\section*{Upsampling a free energy from a reference potential}

A free energy known for a reference potential $U_{\rm ref}$, here a neural network, is to be corrected to that of a high-level potential $U_{\rm high}$, here a hybrid density functional. The system is a model semiconductor crystal and its melt. At each \textbf{Predict}, answer before reading on.

Take $N$ classical atoms, temperature-independent potentials and $\beta=1/kT$. Each phase is a region of configuration space, the same for both potentials, and $Z=\int e^{-\beta U}d\mathbf r$ runs over that region. The Helmholtz energy $A$ is $-kT\ln Z$ plus a kinetic term common to both potentials. The symbol $\Delta$ means high level minus reference, so the residual is $\Delta U=U_{\rm high}-U_{\rm ref}$. In the canonical reference ensemble it has mean $\langle\Delta U\rangle_{\rm ref}$, variance $\sigma^2$ and third central moment $c_3$.

Orders in $\Delta U$ are counted by replacing it with $\lambda\Delta U$ and counting powers of $\lambda$. We assume that $Z$ is finite for $U_{\rm ref}+\lambda\Delta U$ on an open interval containing $0\le\lambda\le1$, which makes all moments finite.

At pressure $p$ the reference has volume $V_0$, isothermal compressibility $\kappa_T>0$, melting temperature $T_0$ and entropy of fusion $S_{\rm fus}=S_{\rm liq}-S_{\rm sol}>0$ at $T_0$. All extensive quantities refer to $N$ atoms.

\section*{Route 1: reweighting the reference ensemble}

\textbf{Predict.} Factor $e^{-\beta U_{\rm high}}$ into $e^{-\beta U_{\rm ref}}e^{-\beta\Delta U}$. Which average is $Z_{\rm high}/Z_{\rm ref}$?

The first factor, divided by $Z_{\rm ref}$, is the reference probability density, so
\begin{equation}\label{eq:fep}
e^{-\beta\Delta A}=\left\langle e^{-\beta\Delta U}\right\rangle_{\rm ref}.
\end{equation}
Write $\Delta U=\langle\Delta U\rangle_{\rm ref}+x$. The error of the first-order estimate $\langle\Delta U\rangle_{\rm ref}$ is then
\begin{equation}\label{eq:gap}
E\equiv\langle\Delta U\rangle_{\rm ref}-\Delta A=kT\ln\left\langle e^{-\beta x}\right\rangle_{\rm ref}.
\end{equation}

\textbf{Predict.} Can $E$ be negative?

No. Since $e^{-\beta x}\ge1-\beta x$ and $x$ has zero mean, the average in \eqref{eq:gap} is at least 1. This gives the Gibbs--Bogoliubov bound
\begin{equation}\label{eq:bound}
\Delta A\le\langle\Delta U\rangle_{\rm ref}.
\end{equation}
Expanding the exponential gives $1+\beta^2\sigma^2/2-\beta^3c_3/6+\dots$ for that average. In $\ln(1+y)=y-y^2/2+\dots$ the square starts at fourth order, so
\begin{equation}\label{eq:cum}
\Delta A=\langle\Delta U\rangle_{\rm ref}-\frac{\sigma^2}{2kT}+\frac{c_3}{6(kT)^2}+O(\Delta U^4).
\end{equation}

\textbf{Predict.} Does a larger cell reduce the error per atom?

Suppose $\Delta U=\sum_i u_i$, with atomic contributions whose covariances are summable, so that $N^{-1}\sum_{ij}\mathrm{cov}(u_i,u_j)$ tends to a constant $s^2$. For large $N$ this means $\sigma^2=Ns^2$, and at second order
\begin{equation}\label{eq:atom}
\frac{E}{N}=\frac{\sigma^2}{2NkT}=\frac{s^2}{2kT}.
\end{equation}
The error per atom is intensive, although the spread of the residual per atom, $\sigma/N=s/\sqrt N$, shrinks with cell size. Adding a constant to $U_{\rm ref}$ shifts $\langle\Delta U\rangle_{\rm ref}$ and $\Delta A$ equally and leaves $E$ unchanged. At second order, therefore, the best reference is the one that minimises $\sigma^2$, whatever its mean residual.

\subsection*{Fixed pressure}

At pressure $p$ a volume $V$ has weight $e^{-\beta(A+pV)}$, whose integral over $V$ is proportional to $e^{-\beta G}$. The same factorisation gives
\begin{equation}\label{eq:npt}
e^{-\beta\Delta G}=\left\langle e^{-\beta\Delta A(V)}\right\rangle_V,
\end{equation}
averaged over the reference distribution of volumes. Put $w=V-V_0$. The function $A_{\rm ref}+pV$ has its minimum at $w=0$ with curvature $1/(V_0\kappa_T)$, so for large $N$ the distribution is Gaussian with variance $kTV_0\kappa_T$. Expand $\Delta A(V)=\Delta A(V_0)-\Delta p\,w+\dots$, where $\Delta p=-\partial\Delta A/\partial V$ is the high-level pressure at $V_0$ minus $p$.

\textbf{Predict.} Does the sign of $\Delta p$ decide whether $\Delta G$ lies below $\Delta A(V_0)$?

It does not. Completing the square gives $\langle e^{\beta\Delta p\,w}\rangle_V=e^{\beta V_0\kappa_T\Delta p^2/2}$, and hence
\begin{equation}\label{eq:dg}
\Delta G=\Delta A(V_0)-\tfrac12V_0\kappa_T\,\Delta p^2+O(\Delta U^3).
\end{equation}
The reweighted Gaussian is centred at $w=V_0\kappa_T\Delta p$, which is of first order. There the omitted terms, starting with $w^2$ in $\Delta A$ and $w^3$ in $A_{\rm ref}$, are of third order. The thermal spread about that centre adds terms that do not grow with $N$, and we drop them.

\subsection*{Melting}

\textbf{Predict.} If the correction raises the liquid more than the solid, which way does the melting point move?

Let $g=G_{\rm liq}-G_{\rm sol}$, whose temperature derivative is minus the entropy of fusion. Because $g_{\rm ref}(T_0)=0$, we have $g_{\rm high}(T_0)=\Delta G_{\rm liq}-\Delta G_{\rm sol}$. Integrating up to the temperature where $g_{\rm high}$ vanishes gives
\begin{equation}\label{eq:sint}
\Delta G_{\rm liq}-\Delta G_{\rm sol}=\int_{T_0}^{T_0+\Delta T_m}S_{\rm fus}^{\rm high}(T)\,dT.
\end{equation}
The interval is of first order, and the integrand differs from $S_{\rm fus}$ at first order. Thus
\begin{equation}\label{eq:tm}
\Delta T_m=\frac{\Delta G_{\rm liq}-\Delta G_{\rm sol}}{S_{\rm fus}}+O(\Delta U^2),
\end{equation}
with both corrections taken at $T_0$. Raising the liquid more than the solid raises the melting point.

\section*{Route 2: following a path between the potentials}

Start afresh with $U_\lambda=U_{\rm ref}+\lambda\Delta U$. Denote its free energy by $A(\lambda)$, its canonical average by $\langle\cdot\rangle_\lambda$ and its variance of $\Delta U$ by $\sigma_\lambda^2$. Differentiating $-kT\ln Z$ gives $A'(\lambda)=\langle\Delta U\rangle_\lambda$.

\textbf{Predict.} Does this slope rise or fall along the path?

For any $\lambda$-independent function $f$ of the coordinates, differentiating the Boltzmann weight and its normalisation gives
\begin{equation}\label{eq:resp}
\frac{d\langle f\rangle_\lambda}{d\lambda}=-\beta\left(\langle f\,\Delta U\rangle_\lambda-\langle f\rangle_\lambda\langle\Delta U\rangle_\lambda\right).
\end{equation}
With $f=\Delta U$ this is $A''=-\beta\sigma_\lambda^2\le0$, so the slope cannot rise. Integrating $\Delta A=\int_0^1A'\,d\lambda$ by parts yields
\begin{equation}\label{eq:rem}
\Delta A=\langle\Delta U\rangle_{\rm ref}-\beta\int_0^1(1-\lambda)\,\sigma_\lambda^2\,d\lambda.
\end{equation}
The integrand is non-negative, which proves \eqref{eq:bound} again.

\textbf{Predict.} Where will the factors $1/2$ and $1/6$ come from?

They come from the weight $1-\lambda$. Applying \eqref{eq:resp} to $\Delta U^2$ and $\Delta U$ gives $\sigma_\lambda^2=\sigma^2-\lambda\beta c_3+\dots$. Since $\int_0^1(1-\lambda)\,d\lambda=1/2$ and $\int_0^1\lambda(1-\lambda)\,d\lambda=1/6$, equation \eqref{eq:rem} becomes \eqref{eq:cum}.

Suppose that $A(\lambda)/N$ tends to a function $a(\lambda)$ at large $N$, together with its first two derivatives. Then $\sigma^2/N\to-kTa''(0)$, which is intensive. This recovers \eqref{eq:atom} with $s^2=-kTa''(0)$. The reference of least variance is the one whose path starts with the least curvature.

\subsection*{Fixed pressure}

Let the volume follow the path, and let subscripts on $A(V,\lambda)$ denote partial derivatives. For large $N$, $G(\lambda)=A+pV$ at the volume where $A_V=-p$.

\textbf{Predict.} At which order does the change of volume enter $G$?

It enters at second order, because the term $(A_V+p)\,dV/d\lambda$ vanishes and leaves $dG/d\lambda=A_\lambda$. Differentiating the condition $A_V=-p$ gives $dV/d\lambda=-A_{V\lambda}/A_{VV}$, so
\begin{equation}\label{eq:curv}
\frac{d^2G}{d\lambda^2}=A_{\lambda\lambda}-\frac{A_{V\lambda}^2}{A_{VV}}.
\end{equation}
At $\lambda=0$ we have $A_{VV}=1/(V_0\kappa_T)$, and $A_{V\lambda}=-\Delta p$ to first order. In the Taylor series of $G$, the terms $A_\lambda+A_{\lambda\lambda}/2$ make up $\Delta A(V_0)$ through second order. The remaining term is $-V_0\kappa_T\Delta p^2/2$, which gives \eqref{eq:dg}.

\subsection*{Melting}

\textbf{Predict.} What replaces the Clapeyron equation when $\lambda$ varies at fixed pressure?

Each phase obeys $dG=-S\,dT+\langle\Delta U\rangle_\lambda\,d\lambda$. Coexistence persists if the two changes are equal, so
\begin{equation}\label{eq:clap}
\frac{dT_m}{d\lambda}=\frac{\langle\Delta U\rangle_{\lambda,\rm liq}-\langle\Delta U\rangle_{\lambda,\rm sol}}{S_{\rm fus}(\lambda)}.
\end{equation}
To first order, $\Delta T_m$ is this slope at $\lambda=0$, and each mean residual equals the $\Delta G$ of its phase. This is \eqref{eq:tm}.

\section*{What each route assumes}

Both routes assume classical nuclei, equilibrium within each phase, a common configuration region and finite partition functions. The bound \eqref{eq:bound} needs nothing more. Equations \eqref{eq:cum}, \eqref{eq:dg} and \eqref{eq:tm} are expansions in the residual, and \eqref{eq:dg} also takes $N$ large.

Route 1 averages over the reference ensemble and uses no intermediate one. It obtains an intensive error from atomic contributions with summable covariances. Its pressure step needs a single narrow peak in the volume distribution. Its melting step needs both high-level phases to persist, with smooth entropies, between the two melting temperatures.

Route 2 needs no division of $\Delta U$ among atoms. It assumes instead a smooth free energy per atom, which excludes a transition within either phase along the path. It also needs a finite positive compressibility and a coexistence line with nonzero entropy of fusion along the path. Equations \eqref{eq:rem} and \eqref{eq:clap} involve the intermediate ensembles, while their expansions about $\lambda=0$ involve reference averages alone.

\section*{Two exercises}

\textbf{Predict.} A crystal has $3N$ harmonic modes, and the high level multiplies every stiffness by $1+\epsilon$, with $\epsilon>0$. Does \eqref{eq:atom} overestimate or underestimate $E/N$?

Gaussian integration gives $A(\lambda)-A(0)=\tfrac32NkT\ln(1+\lambda\epsilon)$, so $\sigma_\lambda^2=\tfrac32N(kT\epsilon)^2/(1+\lambda\epsilon)^2$. The variance falls along the path, and by \eqref{eq:rem} the second-order value is an overestimate:
\begin{equation}
\frac EN=\tfrac32kT\,[\epsilon-\ln(1+\epsilon)]<\tfrac34kT\epsilon^2.
\end{equation}
For an assumed $\epsilon=0.1$ at an assumed temperature of 1700 K, the two sides are 1.03 and 1.10 meV.

For the second exercise, give the model semiconductor an assumed $T_0$ of 1700 K and an assumed entropy of fusion of $3\,k$ per atom, constant and equal at both levels. The first five rows below are assumed parameters. The last three follow from \eqref{eq:cum} and \eqref{eq:dg} at second order.

\begin{center}
\begin{tabular}{lcc}
 & solid & liquid\\
\hline
$\langle\Delta U\rangle_{\rm ref}/N$ (meV) & $2$ & $10$\\
$s$ (meV) & $15$ & $30$\\
$V_0/N$ (\AA$^3$) & $20$ & $18$\\
$\kappa_T$ (GPa$^{-1}$) & $0.01$ & $0.03$\\
$\Delta p$ (GPa) & $0.5$ & $-0.5$\\
\hline
$s^2/(2kT_0)$ (meV) & $0.768$ & $3.07$\\
$V_0\kappa_T\Delta p^2/(2N)$ (meV) & $0.156$ & $0.421$\\
$\Delta G/N$ (meV) & $1.08$ & $6.51$\\
\end{tabular}
\end{center}

\textbf{Predict.} Is the melting shift computed from the mean residuals an upper bound?

The means alone give 30.9 K. Including the variances gives 22.0 K, and including the volume terms gives the model's shift of 21.0 K. Exchanging the two values of $s$, however, gives 38.8 K, which exceeds the estimate from the means. The bound holds for each phase separately, and a difference of two upper bounds does not bound the melting shift.

The shift that includes the variances rises through the estimate from the means just where the solid's $s$ reaches the liquid's, and the volume terms lower it by a constant 1.0 K, which moves the crossing to 31.3 meV. The three estimates of $\Delta T_m$ are plotted against the solid's $s$, with the liquid's held at 30 meV and the other assumed parameters unchanged.

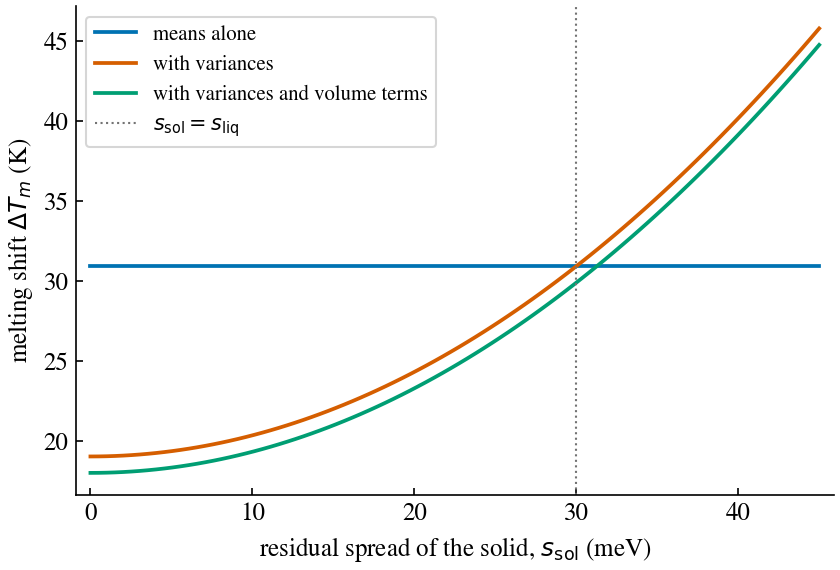

